# Terminal current from a weighting function

## Setting and statement

The current through a contact is defined by a surface integral. When current is conserved, it also equals a volume integral that contains a largely arbitrary weighting function, and on a mesh it equals a weighted sum over edges. Both forms are derived below, first by integration by parts and then by following the current from contact to contact.

### The device

A device occupies a bounded, connected region $\Omega$ with a piecewise smooth boundary and outward unit normal $\hat{\mathbf n}$. The boundary consists of contacts $\Gamma_1,\dots,\Gamma_m$, separated from one another by gaps, and an insulating remainder $\Gamma_{\rm ins}$. Let $\mathbf J$ be the conventional current density. A terminal current counts as positive when it **leaves** the device:

$$I_k=\int_{\Gamma_k}\mathbf J\cdot\hat{\mathbf n}\,dS. \tag{1}$$

There are two physical premises:

- **(A)** Current is conserved: $\nabla\cdot\mathbf J=0$ in $\Omega$.
- **(B)** No current crosses the insulating boundary: $\mathbf J\cdot\hat{\mathbf n}=0$ on $\Gamma_{\rm ins}$.

In steady drift-diffusion the electron and hole currents obey $\nabla\cdot\mathbf J_n=qR$ and $\nabla\cdot\mathbf J_p=-qR$, with $q$ the elementary charge and $R$ the net recombination rate. Premise (A) therefore holds for $\mathbf J=\mathbf J_n+\mathbf J_p$. In a transient, charge conservation and Gauss's law give (A) for $\mathbf J_n+\mathbf J_p+\partial\mathbf D/\partial t$, where $\mathbf D$ is the electric displacement, and (B) must then hold for this total.

We take $\mathbf J$ to be continuously differentiable up to the boundary, except possibly on the rims of the contacts and the edges of the body. At a distance $\rho$ from these lines, $|\mathbf J|$ may grow, but no faster than $\rho^{-\alpha}$ with $0\le\alpha<1$.

A **weighting function** for contact $k$ is a dimensionless, continuous, piecewise smooth function $w$ with bounded gradient, equal to 1 on $\Gamma_k$ and to 0 on every other contact. Its values in the interior and on $\Gamma_{\rm ins}$ are unrestricted. The continuum result is

$$\boxed{I_k=\int_\Omega\mathbf J\cdot\nabla w\,dV.} \tag{2}$$

### The mesh

A box, or finite-volume, discretisation gives each node $i$ a control volume. Two nodes whose boxes share a face are joined by an edge. Let $F_{ij}$ be the current through that face from $i$ to $j$, in amperes, so that the face area is already included. What leaves one box enters the other:

$$F_{ji}=-F_{ij}.$$

The net current that node $i$ sends to its neighbours is

$$r_i=\sum_{j}F_{ij}.$$

The nodes whose boxes border on contact $k$ form the set $C_k$, and no node belongs to two contacts. All remaining nodes are called free. The box of a free node is either interior or borders on the insulating boundary, so (A) and (B) become the discrete continuity equation

$$r_i=0\quad\text{at every free node}. \tag{3}$$

The box of a contact node balances its exchange with its neighbours by a current $-r_i$ out through the contact. The discrete terminal current is thus

$$I_k^h=-\sum_{i\in C_k}r_i, \tag{4}$$

where the superscript $h$ marks a mesh quantity. Choose nodal weights with $w_i=1$ on $C_k$, $w_i=0$ on the other contacts and any values at the free nodes. The discrete result is

$$\boxed{I_k^h=S[w]\equiv\sum_{\langle ij\rangle}F_{ij}\,(w_j-w_i).} \tag{5}$$

The symbol $\langle ij\rangle$ means that **each edge is counted once**. Its direction is immaterial, because both factors change sign when $i$ and $j$ are exchanged.

## Derivation 1: integration by parts

This route moves the derivative from the weight onto the current, where conservation removes it.

### Continuum

The product rule gives

$$\nabla\cdot(w\mathbf J)=\mathbf J\cdot\nabla w+w\,\nabla\cdot\mathbf J.$$

To apply the divergence theorem, first remove thin tubes of radius $\varepsilon$ around the lines where $\mathbf J$ may be singular. The tube surfaces have an area proportional to $\varepsilon$, and $|w\mathbf J|$ on them is bounded by a constant times $\varepsilon^{-\alpha}$. Their flux is therefore bounded by a constant times $\varepsilon^{1-\alpha}$, which tends to zero with $\varepsilon$.

Next apply the theorem to each region in which $w$ is smooth. On an interface between two such regions, $w\mathbf J$ is continuous and the two outward normals are opposite, so the two surface terms cancel. Provided that $\nabla\cdot\mathbf J$ is integrable, the limit $\varepsilon\to0$ leaves

$$\int_\Omega\mathbf J\cdot\nabla w\,dV=\oint_{\partial\Omega}w\,\mathbf J\cdot\hat{\mathbf n}\,dS-\int_\Omega w\,\nabla\cdot\mathbf J\,dV.$$

Now split the boundary into its parts. On contact $k$ the weight is 1, and the surface integral is $I_k$ by (1). On the other contacts the weight is 0, and they contribute nothing. Hence

$$\int_\Omega\mathbf J\cdot\nabla w\,dV=I_k+\int_{\Gamma_{\rm ins}}w\,\mathbf J\cdot\hat{\mathbf n}\,dS-\int_\Omega w\,\nabla\cdot\mathbf J\,dV. \tag{6}$$

Neither physical premise has been used so far. Premise (B) removes the second term on the right and premise (A) removes the third, which proves (2).

### Mesh

The discrete counterpart is a regrouping of a finite sum. By antisymmetry, the term belonging to one edge is

$$F_{ij}(w_j-w_i)=-w_iF_{ij}-w_jF_{ji}.$$

Each end of the edge thus contributes minus its own weight times the current it sends along that edge. Summing over all edges and collecting the terms that carry the same $w_i$ gives

$$S[w]=-\sum_i w_i\sum_jF_{ij}=-\sum_i w_i\,r_i. \tag{7}$$

Split the nodes into three groups. Those in $C_k$ have unit weight and give $I_k^h$ by (4). Those on other contacts have zero weight. The free nodes supply the rest:

$$S[w]=I_k^h-\sum_{i\ \rm free}w_i\,r_i. \tag{8}$$

The last sum vanishes by (3), which proves (5).

## Derivation 2: following the current

This route resolves the current into filaments and adds up the change of $w$ along each one. It uses none of equations (6) to (8).

### Continuum

Take the device to be a plate of uniform thickness $d$ without holes, lying in the $xy$ plane. Let the current flow in that plane and be uniform across the thickness, with the contacts covering the full height of the side wall. The sheet current is $\mathbf K=d\,\mathbf J$, and the integral in (2) becomes $\int\mathbf K\cdot\nabla w\,dA$ over the area of the plate.

**Step 1: a stream function.** Premise (A) reads $\partial_xK_x+\partial_yK_y=0$. This is the condition for $K_x\,dy-K_y\,dx$ to be a total differential in a simply connected region. There is therefore a function $\psi$, measured in amperes, with

$$K_x=\frac{\partial\psi}{\partial y},\qquad K_y=-\frac{\partial\psi}{\partial x}.$$

It follows that $\mathbf K\cdot\nabla\psi=0$ and $|\mathbf K|=|\nabla\psi|$. The level curves $\psi=\lambda$ are the streamlines, and the strip between the levels $\lambda$ and $\lambda+d\lambda$ carries the current $d\lambda$. Since $\rho^{-\alpha}$ is integrable along a line, $\psi$ stays continuous at the corners and at the ends of the contacts.

**Step 2: where streamlines end.** Let $s$ be arc length running counterclockwise around the plate. The outward normal is $(dy/ds,\,-dx/ds)$, so

$$\mathbf K\cdot\hat{\mathbf n}=\frac{d\psi}{ds}. \tag{9}$$

By (B), $\psi$ is constant on each insulating segment. Set aside the finitely many levels that $\psi$ takes on these segments, at corners and at contact ends. Also set aside the levels at which $\nabla\psi$ vanishes somewhere, or $d\psi/ds$ vanishes on a contact. Because $\psi$ is twice continuously differentiable away from the singular points, Sard's theorem shows that these levels have zero measure, so they do not affect an integral over $\lambda$.

Every remaining level consists of finitely many smooth curves. Each curve is either a closed loop or an arc that enters through a contact and leaves through a contact.

**Step 3: integrate along the streamlines.** Let $\ell$ be arc length in the direction of the current, so that $\mathbf K\cdot\nabla w=|\nabla\psi|\,dw/d\ell$. A strip between neighbouring levels has width $d\lambda/|\nabla\psi|$, and its area element is $dA=d\ell\,d\lambda/|\nabla\psi|$. This change of variables, the coarea formula, cancels the factor $|\nabla\psi|$:

$$\int\mathbf K\cdot\nabla w\,dA=\int d\lambda\sum_{\text{curves}}\int\frac{dw}{d\ell}\,d\ell=\int d\lambda\sum_{\text{arcs}}\left(w_{\rm end}-w_{\rm start}\right).$$

Closed loops have dropped out because $w$ returns to its starting value. An arc contributes $+1$ if it runs from another contact to contact $k$, and $-1$ if it runs the opposite way. It contributes 0 if both ends, or neither, lie on contact $k$. Let $\nu_{\rm out}(\lambda)$ and $\nu_{\rm in}(\lambda)$ count the arcs of level $\lambda$ that leave and enter through contact $k$. Then

$$\int\mathbf K\cdot\nabla w\,dA=\int\left[\nu_{\rm out}(\lambda)-\nu_{\rm in}(\lambda)\right]d\lambda. \tag{10}$$

**Step 4: identify the terminal current.** By (1) and (9), $I_k$ is the integral of $d\psi/ds$ along contact $k$. On a stretch where $\psi$ rises, current leaves, and each level passed is the exit of one arc. On a stretch where $\psi$ falls, each level passed is the entry of one arc. Changing the variable from $s$ to $\lambda$ on every stretch turns $I_k$ into the right side of (10). This proves (2) for the plate.

### Mesh

On a mesh the filaments are chains of edges, and they can be constructed for any finite mesh in any dimension. Discard the edges that carry no current, and direct each remaining edge so that its current is positive. Then proceed as follows.

1. Pick an edge and walk forward along it. A free node that receives current must, by (3), also send current out, so the walk can continue. Stop at a contact node or at a node already visited.
2. If the walk stopped at a contact without repeating a node, extend it backward from the starting edge in the same way. A free node that sends current must also receive some.
3. A repeated node closes a loop. If no node repeats, the walk is a path from one contact node to another. Call this loop or path $p$, and let $A_p$ be the smallest current on its edges.
4. Subtract $A_p$ from every edge of $p$, discard the emptied edges and start again.

The subtraction lowers inflow and outflow equally at each free node on $p$, so (3) survives. No edge current changes sign, and at least one edge is emptied. The procedure therefore ends after no more rounds than there are edges. The original currents are then a sum of paths and loops, each carrying a constant current $A_p$.

Both $S[w]$ and $I_k^h$ are linear in the edge currents, so they can be compared one filament at a time. Along a path through the nodes $i_0,i_1,\dots,i_n$, the weight differences telescope:

$$A_p\left[(w_{i_1}-w_{i_0})+\dots+(w_{i_n}-w_{i_{n-1}})\right]=A_p\,(w_{i_n}-w_{i_0}).$$

For a loop the same sum is zero. Inserting the contact values of $w$ gives

$$S[w]=\sum_{p\ \text{ending on}\ C_k}A_p-\sum_{p\ \text{starting on}\ C_k}A_p. \tag{11}$$

A path adds $A_p$ to $r_i$ at its first node, $-A_p$ at its last node and nothing in between. A loop adds nothing at any node. By (4), the right side of (11) is therefore $I_k^h$, which proves (5).

As an illustration, take contact nodes 1 to 4, free nodes $a,b,c$ and these made-up currents in an arbitrary unit:

| Edge | $1\to a$ | $a\to b$ | $b\to3$ | $b\to c$ | $c\to2$ | $4\to b$ | $c\to a$ |
|---|---|---|---|---|---|---|---|
| Current | 6 | 9 | 5 | 5 | 2 | 1 | 3 |

The procedure can remove the loop $a\to b\to c\to a$ with current 3, then the path $1\to a\to b\to c\to2$ with 2, the path $1\to a\to b\to3$ with 4 and the path $4\to b\to3$ with 1. One path touches contact 2, and it ends there. Thus $S[w]=2$ for that contact, whatever $w_a$, $w_b$ and $w_c$ may be.

## What each route assumes

Both routes use (A), (B), a single-valued weight with the stated contact values and, on the mesh, antisymmetric edge currents. They differ in their further premises and in the stage at which conservation enters.

| Item | Integration by parts | Following the current |
|---|---|---|
| Continuum geometry | Three-dimensional body, holes allowed | Plate without holes, in-plane current uniform across the thickness |
| Theorems used | Product rule, divergence theorem | Existence of a stream function, Sard's theorem, coarea formula |
| Role of (A) | Removes a volume term at the end | Supplies the stream function at the start |
| Role of (B) | Removes a surface term at the end | Keeps the ends of the arcs on contacts |
| Role of $\alpha<1$ | Makes the flux through the tubes vanish | Keeps $\psi$ continuous |
| Mesh | Any finite mesh | Any finite mesh, with real currents that can be ordered by size |
| Role of (3) | Removes the last sum in (8) | Lets each walk continue |

Neither route uses a relation between current and field, or an equation for $w$. The result consequently holds with field-dependent mobility, with diffusion and with the nonsymmetric conductivity produced by a magnetic field. On the mesh it holds for any flux formula that satisfies antisymmetry and (3).

The second route needs conservation before it can begin, and in return it shows that circulating currents contribute nothing. The first route uses conservation last, so it also gives the correction when a premise is dropped. For example, apply (6) to the steady electron current, with no electron flow through $\Gamma_{\rm ins}$. The electron part of the terminal current is then

$$I_{n,k}=\int_\Omega\mathbf J_n\cdot\nabla w\,dV+q\int_\Omega wR\,dV.$$

Two consequences follow for numerical errors. Once (3) is satisfied, all weights give the same $I_k^h$, so no choice of weight changes the discretisation error $I_k^h-I_k$. While (3) is not yet satisfied, the $r_i$ at the free nodes are the residuals of the solver, and (8) shows how the weight mixes them into the computed current.

## Application to a four-contact Hall plate

### Model and edge currents

Consider a model of a square n-type Ge Hall plate of side $L$ in a steady state, with holes omitted. Its assumed parameters are a uniform electron density $N$ of 10¹⁵ cm$^{-3}$, a mobility $\mu$ of 3000 cm$^2$/(V s) and a thickness $d$ of 0.5 mm. The results below belong to this model. A field $B$ of 1 T points along $+z$.

Let the electron drift velocity obey $\mathbf v=-\mu(\mathbf E+\mathbf v\times\mathbf B)$, with $\mathbf E=-\nabla\phi$ and $\mathbf J=-qN\mathbf v$. Solving for the sheet current gives

$$\mathbf K=g\left(\mathbf E+\beta\,\hat{\mathbf z}\times\mathbf E\right),\qquad\beta=\mu B,\qquad g=\frac{qN\mu d}{1+\beta^2}.$$

Here $\beta$ is 0.300 and $g$ is 22.0 mA/V.

Use a square mesh of $5\times5$ nodes with spacing $h=L/4$ and box faces halfway between nodes. The face of edge $ij$ has length $\gamma_{ij}h$, where $\gamma_{ij}=1/2$ for edges along the boundary and 1 otherwise. Approximate the field normal to the face by $(\phi_i-\phi_j)/h$. The Hall term contains the field along the face, whose integral is the potential difference between the ends of the face. Thus

$$F_{ij}=g\left[\gamma_{ij}(\phi_i-\phi_j)+\beta\,(\phi_{\rm left}-\phi_{\rm right})\right]. \tag{12}$$

Left and right are seen from $+z$ when moving from $i$ to $j$. A face end at a cell centre takes the mean potential of the four surrounding nodes, and one on the boundary takes the mean of $\phi_i$ and $\phi_j$. Exchanging $i$ and $j$ exchanges left and right, so (12) is antisymmetric. The side $L$ has dropped out.

Around an interior box the Hall terms cancel in pairs. At a boundary node the two face ends on the boundary remain, and they add $g\beta(\phi_{i-}-\phi_{i+})/2$ to $r_i$. Here $i+$ and $i-$ are the next and the previous boundary node, counterclockwise. In matrix form,

$$r=g\,M(\beta)\,\phi,\qquad M(\beta)^{\mathsf T}=M(-\beta),$$

because the part of $M$ containing $\gamma_{ij}$ is symmetric and the Hall part is antisymmetric.

### Three weights

Make the middle node of each side a contact: 1 on the left ($x=0$), 2 at the top ($y=L$), 3 on the right and 4 at the bottom. With a bias $U$ of 0.1 V, hold contact 1 at $U/2$, contact 3 at $-U/2$ and the other two at zero. At $B=0$, the mirror $x\to L-x$ reverses the bias and leaves contact 2 in place, so its current vanishes. With the field on, $I_2^h$ is therefore a Hall signal.

Solving (3) at the 21 free nodes and applying (4) gives $I_1^h$ = −1.31 mA, $I_2^h$ = 0.206 mA, $I_3^h$ = 1.31 mA and $I_4^h$ = −0.206 mA. Their sum is zero, as (7) requires when $w$ is set to 1 at every node.

To represent an unfinished solution, add an error vector $e$ to the potentials, with $e=0$ on the contacts. By (7), the edge sum changes by

$$\Delta S=-g\,w^{\mathsf T}M(\beta)\,e=-g\,\left[M(-\beta)\,w\right]^{\mathsf T}e. \tag{13}$$

This vanishes for every such $e$ if $M(-\beta)w$ is zero at the free nodes. That condition describes the same plate in the **reversed** magnetic field, with unit potential on the measured contact and zero on the others.

The table compares this weight with two others for contact 2. The error is a uniform offset $\delta$ of 1 mV at all free nodes.

| Weight | $S[w]$, converged (mA) | $S[w]$, with offset (mA) | $\Delta S$ |
|---|---|---|---|
| 1 on contact 2, 0 at all other nodes | 0.206 | 0.250 | $2g\delta$ |
| $4xy(L-x)/L^3$ | 0.206 | 0.195 | $-g\delta/2$ |
| Reversed-field solution | 0.206 | 0.206 | 0 |

For the converged potentials the three weights give the same current, as (5) states. With the offset, the first two give different values, while the reversed-field weight still returns the converged mesh current of this linear model.

The offset $\delta$ is varied in the figure, which shows $S[w]$ for the three weights at $B$ = 1 T and $U$ = 0.1 V. The lines meet at $\delta=0$, where (3) holds and every weight gives $I_2^h$ = 0.206 mA. Away from this point the first two weights pick up the residuals, with slopes $2g$ and $-g/2$, while the line of the reversed-field weight stays flat.

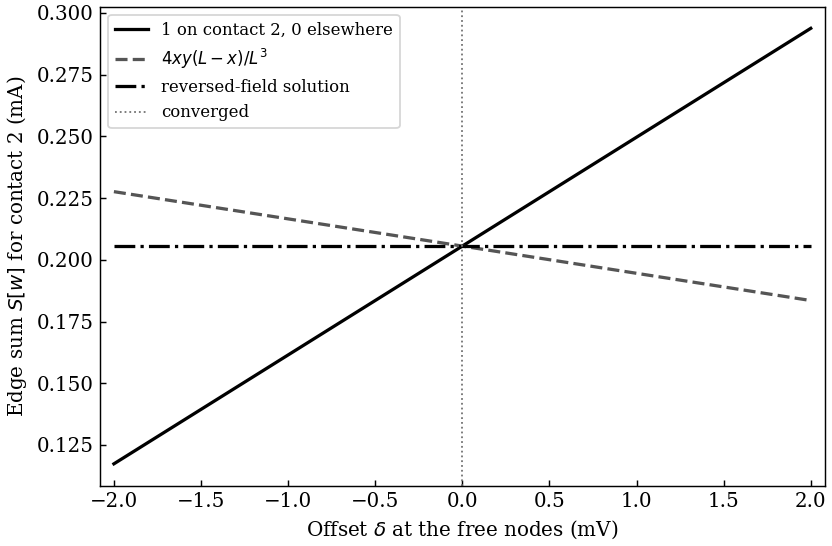

